\section*{Virtual molecular pressure of a radical source}

\textbf{Problem.} A source supplies atoms X at partial pressure $p_{\mathrm X}$ and molecules $\mathrm X_2$ at partial pressure $p_{\mathrm{X_2}}$ to a solid at temperature $T$. Find the pressure of $\mathrm X_2$ that has the same halogenating or reducing potential as the atoms, and the Gibbs energy gained by consuming atoms in place of the molecules actually present. Deduce the effect on volatilisation and on surface modification, and evaluate the results for a model of fluorine atoms on tungsten.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas is an ideal mixture obeying Maxwell--Boltzmann statistics. The translational and internal states of every species are in thermal equilibrium at the temperature $T$ of the solid.
\item The source holds $p_{\mathrm X}$ and $p_{\mathrm{X_2}}$ constant, at values that need not satisfy dissociation equilibrium. The numbers of atoms and molecules are independent variables, each with its own chemical potential.
\item When a reaction with atoms is compared with a reaction with molecules, all other reactants and all products are the same and have the same chemical potentials in the two cases.
\end{enumerate}

Chemical potentials $\mu$ are taken per particle. A reaction Gibbs energy $\Delta G$ is that of the products minus that of the reactants, so a negative value favours the forward direction. The zero of energy is a free atom at rest in its ground level. The ground-level energies are then $\varepsilon_{\mathrm X}=0$ and $\varepsilon_{\mathrm{X_2}}=-D_0$, where $D_0$ is the dissociation energy measured from the lowest vibrational level. The standard pressure is $p^\circ$.

The \emph{halogenating potential} of a gas, or its \emph{reducing potential} when X is hydrogen, means the chemical potential that it offers per X atom. This is $\mu_{\mathrm X}$ for atoms and $\tfrac12\mu_{\mathrm{X_2}}$ for molecules.

\subsection*{Step 1. Chemical potential of each species}

For one particle of mass $m_i$ in a volume $V$, the sum over translational states is an integral over the wavenumber $\kappa$:
\begin{equation}
\frac{V}{(2\pi)^3}\int_0^\infty 4\pi\kappa^2
e^{-\hbar^2\kappa^2/2m_ik_BT}\,d\kappa=\frac{V}{\Lambda_i^3},
\qquad
\Lambda_i=\left(\frac{2\pi\hbar^2}{m_ik_BT}\right)^{1/2}.
\label{eq:trans}
\end{equation}
Let $q_i$ be the internal partition function, with energies counted from the ground level. By premise 1 the partition function of the mixture is a product of one factor per species. For $N_i$ indistinguishable particles this factor is
\begin{equation}
Z_i=\frac{1}{N_i!}\left(\frac{Vq_i\,e^{-\varepsilon_i/k_BT}}{\Lambda_i^3}\right)^{N_i}.
\end{equation}
With Stirling's formula for large $N_i$, the contribution $A_i=-k_BT\ln Z_i$ to the Helmholtz energy becomes
\begin{equation}
A_i=N_i\varepsilon_i-N_ik_BT\left[\ln\frac{Vq_i}{N_i\Lambda_i^3}+1\right].
\end{equation}
Differentiating with respect to $N_i$ at fixed $T$ and $V$, and inserting $p_i=N_ik_BT/V$, gives
\begin{equation}
\mu_i=\varepsilon_i+k_BT\ln\frac{p_i}{P_i},
\qquad
P_i=\frac{k_BT\,q_i}{\Lambda_i^3}.
\label{eq:mu}
\end{equation}
The pressure scale $P_i$ depends on temperature and not on composition. The ratio $p_i/P_i=e^{(\mu_i-\varepsilon_i)/k_BT}$ is the mean occupation of the lowest one-particle state, so the statistics of premise 1 require $p_i/P_i\ll1$. Splitting the logarithm at $p^\circ$ gives the standard form
\begin{equation}
\mu_i=\mu_i^\circ+k_BT\ln\frac{p_i}{p^\circ},
\qquad
\mu_i^\circ=\varepsilon_i+k_BT\ln\frac{p^\circ}{P_i}.
\label{eq:std}
\end{equation}

\subsection*{Step 2. The dissociation constant}

One dissociation event, $\mathrm X_2\to2\mathrm X$, changes the Gibbs energy by $2\mu_{\mathrm X}-\mu_{\mathrm{X_2}}$. From Eq.~\eqref{eq:std},
\begin{equation}
2\mu_{\mathrm X}-\mu_{\mathrm{X_2}}
=2\mu_{\mathrm X}^\circ-\mu_{\mathrm{X_2}}^\circ
+k_BT\ln\frac{p_{\mathrm X}^2}{p^\circ\,p_{\mathrm{X_2}}}.
\end{equation}
Define the dissociation constant in pressure units by
\begin{equation}
K_d=p^\circ\exp\left(-\frac{2\mu_{\mathrm X}^\circ-\mu_{\mathrm{X_2}}^\circ}{k_BT}\right)
=\frac{P_{\mathrm X}^2}{P_{\mathrm{X_2}}}\,e^{-D_0/k_BT}.
\label{eq:Kd}
\end{equation}
The second form follows on inserting the two standard potentials, and it shows that $K_d$ is independent of the choice of $p^\circ$. The standard terms can now be absorbed into the logarithm:
\begin{equation}
2\mu_{\mathrm X}-\mu_{\mathrm{X_2}}
=k_BT\ln\frac{p_{\mathrm X}^2}{K_d\,p_{\mathrm{X_2}}}.
\label{eq:aff}
\end{equation}
At dissociation equilibrium the left side vanishes, which gives the law of mass action $p_{\mathrm X}^2/p_{\mathrm{X_2}}=K_d$. Equilibrium was not used in deriving Eq.~\eqref{eq:aff}, so that equation also holds for the pressures imposed under premise 2.

\subsection*{Step 3. The virtual pressure}

The virtual pressure $p_{\mathrm v}$ is the pressure at which molecules would offer the same potential per atom as the actual atoms:
\begin{equation}
\tfrac12\mu_{\mathrm{X_2}}(p_{\mathrm v})=\mu_{\mathrm X}(p_{\mathrm X}).
\label{eq:def}
\end{equation}
Since $\mu_{\mathrm{X_2}}$ in Eq.~\eqref{eq:mu} increases strictly with pressure and takes every real value, there is one solution. Put $p_{\mathrm v}$ in place of $p_{\mathrm{X_2}}$ in Eq.~\eqref{eq:aff}. The left side is zero by Eq.~\eqref{eq:def}, so the argument of the logarithm equals 1, and
\begin{equation}
\boxed{\,p_{\mathrm v}=\frac{p_{\mathrm X}^2}{K_d}\,}
\label{eq:pv}
\end{equation}
The square arises because one molecule supplies two atoms. The actual molecular pressure does not enter.

For an $\mathrm X_2$ phase of any kind, the fugacity $f$ is defined by $\mu_{\mathrm{X_2}}=\mu_{\mathrm{X_2}}^\circ+k_BT\ln(f/p^\circ)$, with the ideal-gas standard potential. The algebra above is unchanged when $f$ replaces the molecular pressure. Hence $p_{\mathrm v}$ is the fugacity of the equivalent $\mathrm X_2$ phase, and it equals the pressure of that phase when the phase obeys premise 1. The mechanical load on the solid remains the actual total gas pressure.

\subsection*{Step 4. Equivalence in a reaction and the gain per atom}

Consider a reaction that consumes $\nu$ atoms of X, written once for each supply:
\begin{equation}
\mathcal A+\nu\,\mathrm X\to\mathcal B,
\qquad
\mathcal A+\tfrac{\nu}{2}\,\mathrm X_2\to\mathcal B.
\end{equation}
Here $\mathcal A$ and $\mathcal B$ stand for all other reactants and all products. The halogenation $\mathrm M+\nu\mathrm X\to\mathrm{MX}_\nu$ has this form, and so has the reduction $\mathrm{MO}+2\mathrm H\to\mathrm M+\mathrm{H_2O}$, with $\nu=2$.

Let $\Delta_0$ be the sum of the chemical potentials in $\mathcal B$ minus that in $\mathcal A$, each weighted by its stoichiometric coefficient. By premise 3 it is common to both reactions, so
\begin{equation}
\Delta G_{\mathrm X}(p_{\mathrm X})=\Delta_0-\nu\mu_{\mathrm X}(p_{\mathrm X}),
\qquad
\Delta G_{\mathrm{X_2}}(p)=\Delta_0-\tfrac{\nu}{2}\mu_{\mathrm{X_2}}(p).
\label{eq:dG}
\end{equation}
Equation~\eqref{eq:def} then gives
\begin{equation}
\Delta G_{\mathrm X}(p_{\mathrm X})=\Delta G_{\mathrm{X_2}}(p_{\mathrm v})
\end{equation}
for every $\Delta_0$ and every $\nu$. One virtual pressure therefore serves for all such reactions at the given temperature.

Define the gain $g$ as the lowering of the reaction Gibbs energy, per X consumed, when atoms replace the actual molecular gas. On subtracting the two expressions in Eq.~\eqref{eq:dG}, $\Delta_0$ cancels:
\begin{equation}
g=\frac{\Delta G_{\mathrm{X_2}}(p_{\mathrm{X_2}})-\Delta G_{\mathrm X}(p_{\mathrm X})}{\nu}
=\mu_{\mathrm X}-\tfrac12\mu_{\mathrm{X_2}}.
\end{equation}
This is half of Eq.~\eqref{eq:aff}. The gain per atom, and the gain $g_{\mathrm m}=N_Ag$ per mole of atoms with $R=N_Ak_B$, are thus
\begin{equation}
\boxed{\,g=\frac{k_BT}{2}\ln\frac{p_{\mathrm X}^2}{K_d\,p_{\mathrm{X_2}}}
=\frac{k_BT}{2}\ln\frac{p_{\mathrm v}}{p_{\mathrm{X_2}}},
\qquad
g_{\mathrm m}=\frac{RT}{2}\ln\frac{p_{\mathrm X}^2}{K_d\,p_{\mathrm{X_2}}}\,}
\label{eq:gain}
\end{equation}
No property of the solid or of the product remains in these expressions. They hold under premises 1 to 3.

\subsection*{Step 5. Dependence on the state of the source}

The logarithm in Eq.~\eqref{eq:gain} vanishes at the equilibrium atom pressure
\begin{equation}
p_{\mathrm X}^{\mathrm{eq}}=\sqrt{K_d\,p_{\mathrm{X_2}}}.
\label{eq:th}
\end{equation}
The gain is positive above this pressure and negative below it. Atoms in dissociation equilibrium at the temperature of the solid give no gain, whatever their abundance.

Suppose that the source dissociates a fraction $\alpha$ of a molecular feed, and let $p_{\mathrm t}=p_{\mathrm X}+p_{\mathrm{X_2}}$. Each feed molecule yields $2\alpha$ atoms and $1-\alpha$ molecules, or $1+\alpha$ particles in all. Dalton's law gives
\begin{equation}
p_{\mathrm X}=\frac{2\alpha}{1+\alpha}\,p_{\mathrm t},
\qquad
p_{\mathrm{X_2}}=\frac{1-\alpha}{1+\alpha}\,p_{\mathrm t},
\qquad
g=\frac{k_BT}{2}\ln\frac{4\alpha^2p_{\mathrm t}}{(1-\alpha^2)K_d}.
\label{eq:alpha}
\end{equation}
The first two relations invert to $\alpha=p_{\mathrm X}/(p_{\mathrm X}+2p_{\mathrm{X_2}})$. The third shows that $g$ rises with $\alpha$ at fixed $p_{\mathrm t}$ and passes through zero at $\alpha_{\mathrm{eq}}=[K_d/(K_d+4p_{\mathrm t})]^{1/2}$.

For ideal gases the van 't Hoff equation gives the dissociation enthalpy per molecule as $\Delta h_d=k_BT^2\,d\ln K_d/dT$. Differentiating Eq.~\eqref{eq:gain} at fixed partial pressures yields one term from the prefactor and one from $K_d$:
\begin{equation}
\frac{\partial g}{\partial T}
=\frac{g}{T}-\frac{k_BT}{2}\frac{d\ln K_d}{dT}
=\frac{g-\tfrac12\Delta h_d}{T}.
\label{eq:dgdT}
\end{equation}
Heating therefore reduces the gain when $g<\tfrac12\Delta h_d$.

\subsection*{Step 6. Volatilisation and modification}

\textbf{Volatilisation.} Let a solid M form a gaseous product $\mathrm Y=\mathrm{MX}_\nu$ from a supply with potential $\mu$ per X atom. With Eq.~\eqref{eq:std} for the product,
\begin{equation}
\Delta G=\mu_{\mathrm Y}^\circ+k_BT\ln\frac{p_{\mathrm Y}}{p^\circ}-\mu_{\mathrm M}-\nu\mu
=k_BT\ln\frac{p_{\mathrm Y}}{p_{\mathrm Y}^{\mathrm{eq}}},
\end{equation}
where
\begin{equation}
p_{\mathrm Y}^{\mathrm{eq}}=p^\circ\exp\left(\frac{\mu_{\mathrm M}+\nu\mu-\mu_{\mathrm Y}^\circ}{k_BT}\right).
\end{equation}
Removal of the solid is favoured while $p_{\mathrm Y}<p_{\mathrm Y}^{\mathrm{eq}}$. This limit is a fugacity in the sense of Step 3. Changing the supply from the actual molecules to the atoms raises $\mu$ by $g$, so
\begin{equation}
\frac{p_{\mathrm Y}^{\mathrm{eq}}(\text{atoms})}{p_{\mathrm Y}^{\mathrm{eq}}(\text{molecules})}
=e^{\nu g/k_BT}
=\left(\frac{p_{\mathrm v}}{p_{\mathrm{X_2}}}\right)^{\nu/2}.
\label{eq:ratio}
\end{equation}

\textbf{Modification.} Assume identical, independent surface sites, each empty or holding one X. Let $z$ be the partition function of a bound atom, including the Boltzmann factor of its binding energy. The grand partition function of a site is $1+ze^{\mu/k_BT}$, so the coverage $\theta$ obeys $\theta/(1-\theta)=ze^{\mu/k_BT}$.

For equilibrium with atoms alone, $\mu=\mu_{\mathrm X}$ and $e^{\mu/k_BT}=p_{\mathrm X}/P_{\mathrm X}$. For equilibrium with molecules alone at pressure $p$, $\mu=\tfrac12\mu_{\mathrm{X_2}}$, and Eqs.~\eqref{eq:mu} and \eqref{eq:Kd} give $e^{\mu/k_BT}=\sqrt{K_dp}/P_{\mathrm X}$. With $b=z/P_{\mathrm X}$ the two isotherms are
\begin{equation}
\theta_{\mathrm X}=\frac{b\,p_{\mathrm X}}{1+b\,p_{\mathrm X}},
\qquad
\theta_{\mathrm{X_2}}=\frac{b\sqrt{K_dp}}{1+b\sqrt{K_dp}}.
\end{equation}
They coincide at $p=p_{\mathrm v}$ for every binding energy. Each presupposes exchange with a single species, because for $g\neq0$ no value of $\mu$ equals both $\mu_{\mathrm X}$ and $\tfrac12\mu_{\mathrm{X_2}}$.

\subsection*{Step 7. The dissociation constant of a model halogen}

Take an atom of mass $m$ with a ground level of degeneracy $w_0$ and one excited level of degeneracy $w_1$ at energy $E_1$. Take the molecule to have one nondegenerate electronic state, a harmonic vibration of quantum $E_{\mathrm{vib}}$, and a classical rigid rotation with bond length $r$ and symmetry number 2. Nuclear spin multiplies $q_{\mathrm X}^2$ and $q_{\mathrm{X_2}}$ by the same factor and cancels from $K_d$.

The moment of inertia is $mr^2/2$, so the rotational constant is $B=\hbar^2/(mr^2)$. Then $q_{\mathrm{X_2}}=q_{\mathrm{rot}}q_{\mathrm{vib}}$, and
\begin{equation}
\begin{aligned}
q_{\mathrm X}&=w_0+w_1e^{-E_1/k_BT},\\
q_{\mathrm{rot}}&=\frac12\int_0^\infty(2J+1)\,e^{-BJ(J+1)/k_BT}\,dJ=\frac{k_BT}{2B},\\
q_{\mathrm{vib}}&=\sum_{n=0}^\infty e^{-nE_{\mathrm{vib}}/k_BT}
=\frac{1}{1-e^{-E_{\mathrm{vib}}/k_BT}}.
\end{aligned}
\label{eq:q}
\end{equation}
The molecular mass is $2m$, so $\Lambda_{\mathrm{X_2}}=\Lambda_{\mathrm X}/\sqrt2$ by Eq.~\eqref{eq:trans}. Equation~\eqref{eq:Kd} becomes
\begin{equation}
K_d=k_BT\left(\frac{mk_BT}{4\pi\hbar^2}\right)^{3/2}
\frac{q_{\mathrm X}^2}{q_{\mathrm{rot}}\,q_{\mathrm{vib}}}\,e^{-D_0/k_BT}.
\label{eq:Kmodel}
\end{equation}
The explicit factor $T^{5/2}$ and the factor $1/q_{\mathrm{rot}}$ combine to $T^{3/2}$. The logarithmic derivative then gives
\begin{equation}
\Delta h_d=D_0+\tfrac32k_BT
+\frac{2w_1E_1e^{-E_1/k_BT}}{q_{\mathrm X}}
-\frac{E_{\mathrm{vib}}}{e^{E_{\mathrm{vib}}/k_BT}-1}.
\label{eq:dh}
\end{equation}

\subsection*{Step 8. Numerical illustration: fluorine atoms on tungsten}

The given conditions are $T=300\ \mathrm K$, $p_{\mathrm F}=5\ \mathrm{Pa}$ and $p_{\mathrm{F_2}}=20\ \mathrm{Pa}$, and the atomic mass is $m=19\ \mathrm{amu}$. Fluorine is represented by the model of Step 7 with the following assumed round parameters: $D_0=1.6\ \mathrm{eV}$, $r=0.14\ \mathrm{nm}$, $E_{\mathrm{vib}}=0.11\ \mathrm{eV}$, $w_0=4$, $w_1=2$ and $E_1=0.05\ \mathrm{eV}$. The assumed removal reaction, with $\nu=6$, is
\begin{equation}
\mathrm{W(s)}+6\,\mathrm F\to\mathrm{WF_6(g)}.
\end{equation}
The results below are those of this model. The chemical potentials of tungsten and of the product are contained in $\Delta_0$ and cancel from the comparison.

\textbf{Dissociation constant.} With $k_BT=25.9\ \mathrm{meV}$ and $B=0.112\ \mathrm{meV}$, Eq.~\eqref{eq:q} gives $q_{\mathrm F}=4.29$, $q_{\mathrm{rot}}=115$ and $q_{\mathrm{vib}}=1.014$. In Eq.~\eqref{eq:Kmodel} the factor in front of the exponential is $1.87 \times 10^{10}\ \mathrm{Pa}$ and $D_0/k_BT=61.9$, so
\begin{equation}
K_d=2.47 \times 10^{-17}\ \mathrm{Pa}.
\end{equation}
The equilibrium atom pressure from Eq.~\eqref{eq:th} is $2.22 \times 10^{-8}\ \mathrm{Pa}$. The source exceeds it, so the gain is positive. In the terms of Eq.~\eqref{eq:alpha}, the dissociated fraction is $\alpha=0.111$, against $\alpha_{\mathrm{eq}}=4.97 \times 10^{-10}$.

\textbf{Virtual pressure.} Equation~\eqref{eq:pv} gives
\begin{equation}
p_{\mathrm v}=\frac{p_{\mathrm F}^2}{K_d}=1.01 \times 10^{18}\ \mathrm{Pa}.
\end{equation}
The actual gases have $p_{\mathrm F}/P_{\mathrm F}=3.5 \times 10^{-12}$ and $p_{\mathrm{F_2}}/P_{\mathrm{F_2}}=1.8 \times 10^{-13}$, both far below 1, as premise 1 requires. The ratio $p_{\mathrm v}/P_{\mathrm{F_2}}=9200$ exceeds 1, so this virtual pressure is to be read as a fugacity.

\textbf{Gain.} Equation~\eqref{eq:gain}, with $\ln(p_{\mathrm v}/p_{\mathrm{F_2}})=38.5$, gives
\begin{equation}
g=0.497\ \mathrm{eV}\ \text{per F atom},
\qquad
g_{\mathrm m}=48.0\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
This is less than $\tfrac12\Delta h_d=0.822\ \mathrm{eV}$ from Eq.~\eqref{eq:dh}. By Eq.~\eqref{eq:dgdT} the gain therefore falls on heating at fixed partial pressures, with $\partial g/\partial T=-1.08\ \mathrm{meV\,K^{-1}}$.

The plot below shows the gain $g$ against the atom pressure $p_{\mathrm F}$ at three temperatures, with $p_{\mathrm{F_2}}=20\ \mathrm{Pa}$ held fixed. Each line rises by $k_BT\ln 10$ per decade of $p_{\mathrm F}$ and crosses zero at the equilibrium atom pressure of Eq.~\eqref{eq:th}, which at $300\ \mathrm K$ lies 8.4 decades below the pressure of the given source. Heating moves this crossing to higher pressures and lowers the gain over the whole range shown.

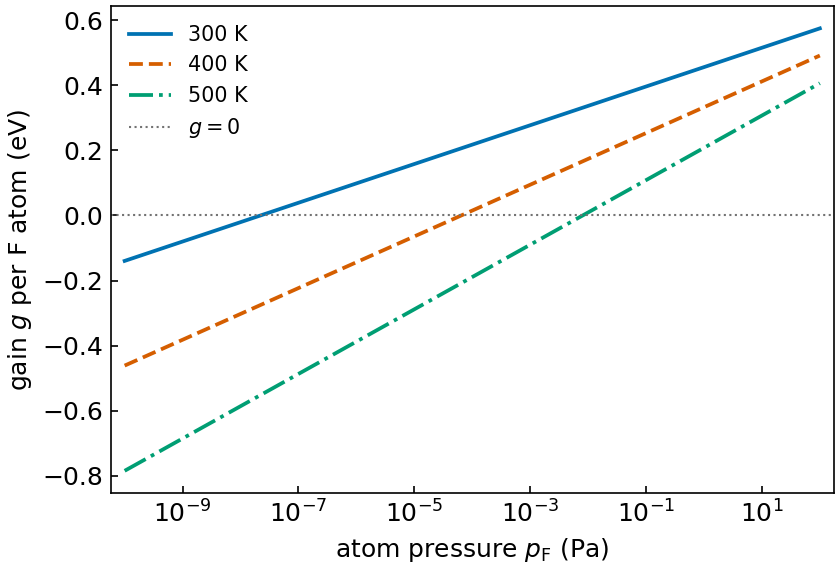

\textbf{Removal of tungsten.} Each tungsten atom removed consumes six fluorine atoms, so
\begin{equation}
\Delta G_{\mathrm F}-\Delta G_{\mathrm{F_2}}=-6g=-2.98\ \mathrm{eV}\ \text{per W atom}.
\end{equation}
In the model, the atom supply thus lowers the reaction Gibbs energy by $288\ \mathrm{kJ}$ per mole of tungsten relative to the actual $\mathrm{F_2}$ gas, and by Eq.~\eqref{eq:ratio} it raises the equilibrium fugacity of $\mathrm{WF_6}$ by a factor of $1.3 \times 10^{50}$.